# Overturning stress in the ball shear test

## 1. Statement and conventions

A shear tool pushes a ball sideways with force $F$. Its line of action lies at height $h$ above a flat circular bond of diameter $D$. The bond carries a mean shear stress $\tau$ and, because the push is off the bond plane, a normal stress that varies across the bond. Claim:

$$\sigma_{\rm pk}=\frac{32Fh}{\pi D^3}=\frac{8h}{D}\,\tau,\qquad \tau=\frac{F}{A},\qquad A=\frac{\pi D^2}{4}.$$

Axes and signs:

- The origin is the bond centre, $z$ points up from the pad into the ball, and the push is along $+x$.
- The tool touches the ball on the side $x<0$, called the tool side.
- $\sigma>0$ is tension across the bond.
- $w>0$ is a lift of the ball's lower face. A tilt $\theta>0$ lowers the side $x>0$, so that $w(x)=w_0-\theta x$ for small $\theta$.

Premises:

1. The ball is rigid and in static equilibrium. Its weight is set to zero.
2. The tool exerts a horizontal force alone (dropped in section 8).
3. The bond is intact and answers locally and linearly: $\sigma=k\,w$, with the same stiffness per area $k$ at each point.

Premises 1 and 3 make $\sigma$ a linear function of $x$. "Peak" means the largest tension of this linear field.

## 2. Smallest model: two sites

Replace the bond by a few springs ("sites"). Site $i$ sits at $x_i$, represents an area $A_i$, and carries the tensile force $N_i=A_i\sigma_i$.

**One site is too few.** Vertical balance demands $N_1=0$. A site with zero normal force supplies no moment against $Fh$.

**Two sites suffice.** Choose

| site | position | area |
|---|---|---|
| 1 (tool-side rim) | $x_1=-D/2$ | $A_1=A/5$ |
| 2 | $x_2=+D/8$ | $A_2=\tfrac{4}{5}A$ |

Section 5 derives these fractions. Site 1 is on the rim, so its stress is the rim stress itself.

**Forces.** The pad pulls site $i$ of the ball down with $N_i$. Vertical balance and moment balance about the $y$ axis read

$$N_1+N_2=0,\qquad Fh+N_1x_1+N_2x_2=0.$$

Insert $N_2=-N_1$:

$$Fh=N_1(x_2-x_1)=\frac{5D}{8}N_1\quad\Rightarrow\quad N_1=\frac{8Fh}{5D}.$$

**Stresses.** Divide by the site areas:

$$\sigma_1=\frac{8Fh}{5D}\cdot\frac{5}{A}=\frac{8Fh}{AD}=\frac{32Fh}{\pi D^3},\qquad
\sigma_2=-\frac{8Fh}{5D}\cdot\frac{5}{4}\cdot\frac{1}{A}=-\frac{2Fh}{AD}.$$

The first is the claimed peak. With $\tau=F/A$ it gives $\sigma_1/\tau=8h/D$. The tool side is in tension and the far side in compression.

**Displacements.** From $w_i=\sigma_i/k$,

$$\theta=\frac{w_1-w_2}{x_2-x_1}=\frac{10Fh}{kAD}\cdot\frac{8}{5D}=\frac{16Fh}{kAD^2},\qquad
w_0=w_1-\frac{\theta D}{2}=0.$$

The centre of the bond neither lifts nor sinks. The stiffness $k$ sets the tilt but cancels from the stresses.

## 3. The same solution as a 2 × 2 problem

The potential energy of springs and load is

$$\Pi(w_0,\theta)=\frac{k}{2}\sum_i A_i\,(w_0-\theta x_i)^2-Fh\,\theta .$$

The last term is the work of $F$ on the displacement $h\theta$ that the tilt gives to a point at height $h$. The rigid sideways shift does not couple to $w_0$ or $\theta$ and is left out. Setting both derivatives to zero:

$$k\begin{pmatrix}\sum A_i & -\sum A_ix_i\\ -\sum A_ix_i & \sum A_ix_i^2\end{pmatrix}
\begin{pmatrix}w_0\\ \theta\end{pmatrix}=\begin{pmatrix}0\\ Fh\end{pmatrix}.$$

For the chosen sites:

- $\sum A_i=A$
- $\sum A_ix_i=-\dfrac{AD}{10}+\dfrac{AD}{10}=0$
- $\sum A_ix_i^2=\dfrac{AD^2}{20}+\dfrac{AD^2}{80}=\dfrac{AD^2}{16}$

The matrix is diagonal. It returns $w_0=0$ and $\theta=16Fh/(kAD^2)$, as found from statics.

## 4. Numbers for a silver ball bond on aluminium

Given: bond diameter $D=$ 50 µm, tool height $h=$ 8 µm, force $F=$ 0.2 N.

For the stiffness, let all compliance lie in an Al layer of assumed thickness $t=$ 1 µm. Its cube axis is along $z$ and its lateral strain is zero. Then $\sigma=C_{11}w/t$, so $k=C_{11}/t$. The compiled room-temperature value is $C_{11}=$ 106.75 GPa (Blaschke). The Ag ball is the rigid body of premise 1.

| quantity | formula | value |
|---|---|---|
| bond area | $A=\pi D^2/4$ | 1960 µm² |
| mean shear stress | $F/A$ | 102 MPa |
| force at site 1 | $8Fh/(5D)$ | 0.0512 N |
| stress at site 1 | $5N_1/A$ | 130 MPa |
| stress at site 2 | $-2Fh/(AD)$ | −32.6 MPa |
| ratio $\sigma_1/\tau$ | $8h/D$ | 1.28 |
| tilt | $16Fh/(kAD^2)$ | 48.9 µrad |
| lift of tool-side rim | $\theta D/2$ | 1.22 nm |

At this height the peak normal stress exceeds the mean shear stress. The tilt and the lift are results of the model layer, since they contain the assumed $t$. The stresses contain neither $t$ nor $C_{11}$.

## 5. General statement: the continuous bond

**Disc.** Replace the sums by integrals over the bond. By symmetry $\int x\,dA=0$. The second moment is

$$J=\int x^2\,dA=\int_0^{D/2}\!\!\int_0^{2\pi}r^3\cos^2\varphi\,d\varphi\,dr=\frac{\pi D^4}{64}=\frac{AD^2}{16}.$$

The equilibrium equations become $kAw_0=0$ and $kJ\theta=Fh$. Hence

$$\sigma(x)=-\frac{Fh\,x}{J},\qquad \sigma\!\left(-\tfrac D2\right)=\frac{FhD}{2J}=\frac{32Fh}{\pi D^3}.$$

The far rim carries the opposite value, a compression of equal size.

**Why two sites reproduce it.** The linear problem contains the bond through three numbers: $\int dA$, $\int x\,dA$ and $\int x^2dA$. A set of sites with the same three numbers has the same $w_0$ and $\theta$, hence the same linear field.

Place two sites at $-p$ and $+q$, with $p,q>0$. The first two conditions fix the areas:

$$A_1=\frac{q}{p+q}A,\qquad A_2=\frac{p}{p+q}A.$$

The third then reads

$$A_1p^2+A_2q^2=A\,pq=\frac{AD^2}{16}\quad\Rightarrow\quad pq=\frac{D^2}{16}.$$

One position remains free. The demand that a site sit on the tool-side rim, $p=D/2$, gives $q=D/8$ and the area fractions $1/5$ and $4/5$ of section 2.

**Comparison.** The last column is the linear field $k(w_0+\theta D/2)$ at the tool-side rim.

| model | $\sum A_ix_i^2$ or $J$ | rim stress |
|---|---|---|
| disc | $AD^2/16$ | $8Fh/(AD)$ |
| $A/5$ at $-D/2$, $\tfrac{4}{5}A$ at $D/8$ | $AD^2/16$ | $8Fh/(AD)$ |
| $A/2$ at each of $\pm D/4$ | $AD^2/16$ | $8Fh/(AD)$ |
| $A/2$ at each of $\pm D/2$ | $AD^2/4$ | $2Fh/(AD)$ |

In the third model the sites themselves carry half the rim stress, because they lie halfway out. The fourth model has the right area and the right centre but four times the second moment. Its rim stress is a quarter of the disc's.

The plot below shows the normal stress across the silver ball bond for the disc, with the site stresses of the three two-site models, at $D=$ 50 µm, $h=$ 8 µm and $F=$ 0.2 N. The sites of the two models with the disc's second moment lie on its line, and only the pair with a site at $-D/2$ and the other at $D/8$ shows the peak tension directly. The sites at $\pm D/2$ fall off the line, with too small a stress at both rims.

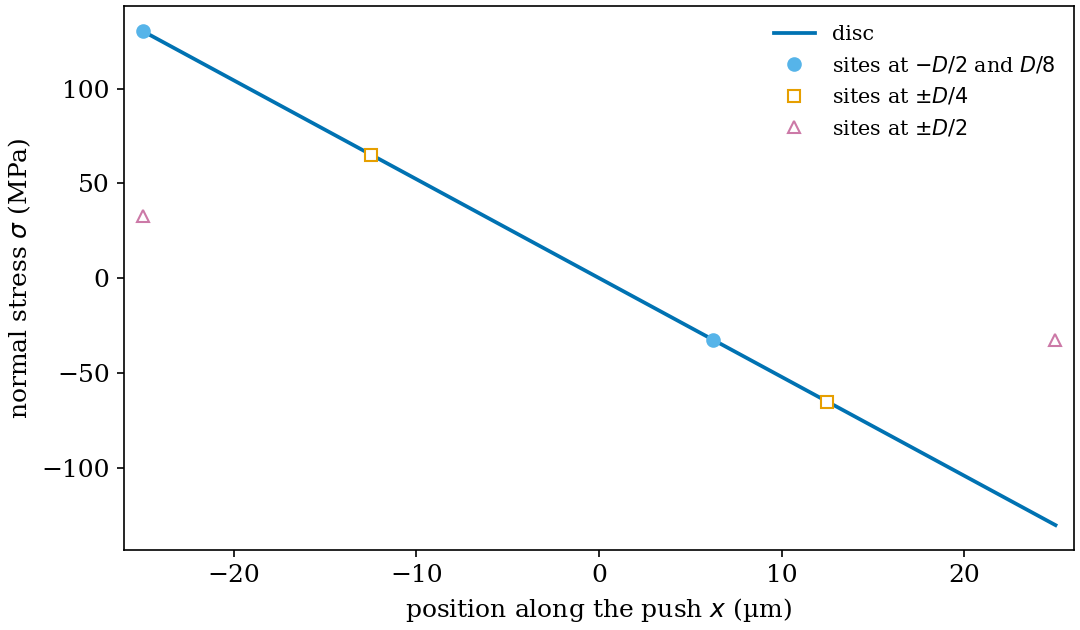

**Other bond shapes.** Let the push lie along a principal axis of a bond through its centroid, and let the tool-side edge lie at distance $c$. The same two equations give

$$\sigma_{\rm pk}=\frac{Fhc}{J},\qquad \frac{\sigma_{\rm pk}}{\tau}=\frac{Ahc}{J}.$$

The factor 8 is thus $AcD/J$ for the circle, with $c=D/2$.

## 6. Any push direction: three sites

The pair of section 2 lies on the line of the push. With zero vertical force, two sites have one free force amplitude and so resist a moment about one axis. A push in an arbitrary direction has two moment components, so at least three sites are needed.

Put $A/3$ on each corner of an equilateral triangle, at radius $\rho$ from the centre. For a push along a unit vector at angle $\varphi$, the second moment along the push is

$$\frac{A\rho^2}{3}\left[\cos^2\varphi+\cos^2\!\left(\varphi-\tfrac{2\pi}{3}\right)+\cos^2\!\left(\varphi+\tfrac{2\pi}{3}\right)\right]=\frac{A\rho^2}{2}.$$

It is independent of $\varphi$, and the mixed second moment vanishes. Matching to $AD^2/16$ gives

$$\rho=\frac{D}{2\sqrt2}.$$

For the silver ball bond this is 17.7 µm. The three sites have the tilt stiffness of the disc for each push direction. Their linear field, continued to the rim point on the tool side, gives $32Fh/(\pi D^3)$.

## 7. Role of the uniform stiffness

Let the stiffness per area vary along the push as $k(1+\beta x/D)$ with $|\beta|<2$, which keeps it positive on the whole bond.

**Two sites.** $N_1$ follows from statics alone, so $\sigma_1=8Fh/(AD)$ is unchanged.

**Disc.** The third moment $\int x^3dA$ vanishes by symmetry, and the equations are

$$k\begin{pmatrix}A&-\beta J/D\\-\beta J/D&J\end{pmatrix}\begin{pmatrix}w_0\\ \theta\end{pmatrix}=\begin{pmatrix}0\\Fh\end{pmatrix}.$$

With $J=AD^2/16$ the first row gives $w_0=\beta D\theta/16$. The second row then gives

$$\theta=\frac{Fh}{kJ\,(1-\beta^2/16)}.$$

The stress at the tool-side rim is $k(1-\beta/2)(w_0+\theta D/2)$. Relative to the uniform case,

$$\frac{\sigma(-D/2)}{32Fh/(\pi D^3)}=\frac{(1-\beta/2)(1+\beta/8)}{1-\beta^2/16}.$$

For an assumed $\beta=$ 0.2 the ratio is 0.925. The disc and the pair now differ, because the gradient brings in third moments. These are $0$ for the disc and $-3AD^3/128$ for the pair. The agreement of section 5 therefore rests on uniform $k$.

## 8. A tool that also presses down

Add a downward force $P$ through the bond centre. It has no moment about the origin, so $\theta$ is unchanged and $w_0=-P/(kA)$. The tool-side rim stress becomes

$$\sigma\!\left(-\tfrac D2\right)=\frac{8Fh}{AD}-\frac PA .$$

Tension vanishes on the whole bond when

$$P\ge\frac{8h}{D}F .$$

The ratio $8h/D$ reappears as a ratio of forces. For the silver ball bond and its given force the threshold is 0.256 N.

## 9. Effect of the tool height

At fixed $F$ and $D$ the mean shear stress does not depend on $h$, while the peak normal stress is proportional to it:

| $h$ (µm) | $\tau$ (MPa) | $\sigma_{\rm pk}$ (MPa) | $8h/D$ |
|---|---|---|---|
| 3.0 | 102 | 48.9 | 0.480 |
| 6.0 | 102 | 97.8 | 0.960 |
| 12.0 | 102 | 196 | 1.92 |

Two tests with equal $F/A$ but different $h/D$ therefore load the bond differently. Equal values of both $F/A$ and $h/D$ give equal peak normal stress in this model.

## 10. Problems

**1.** At which tool height does the peak normal stress equal the mean shear stress?

*Solution.* $8h/D=1$ gives $h=D/8$, which is 6.25 µm for the silver ball bond.

**2.** The tool exerts, besides $F$, a downward drag $\mu F$ on the ball, acting on the vertical line through the tool-side rim. Find the rim stress from the two-site model.

*Solution.* The drag acts directly above site 1, so that site carries all of it: $N_1=8Fh/(5D)-\mu F$. Division by $A/5$ gives

$$\frac{\sigma_1}{\tau}=\frac{8h}{D}-5\mu .$$

For an assumed $\mu=$ 0.1 and the geometry of the silver ball bond the ratio is 0.780. The disc gives the same: the drag adds $-\mu\tau$ by its vertical force and $-4\mu\tau$ by its moment $-\mu FD/2$.

**3.** Find the peak stress and the smallest model for a square bond of side $a$, pushed parallel to a side.

*Solution.* $J=a^4/12$ and $c=a/2$ give

$$\sigma_{\rm pk}=\frac{6Fh}{a^3}=\frac{6h}{a}\,\tau .$$

For two sites the matching condition is $pq=J/A=a^2/12$. With $p=a/2$ on the tool-side edge, $q=a/6$, and the edge site has the area fraction $q/(p+q)=1/4$. Its force is $Fh/(p+q)=3Fh/(2a)$. Division by $a^2/4$ returns $6Fh/a^3$.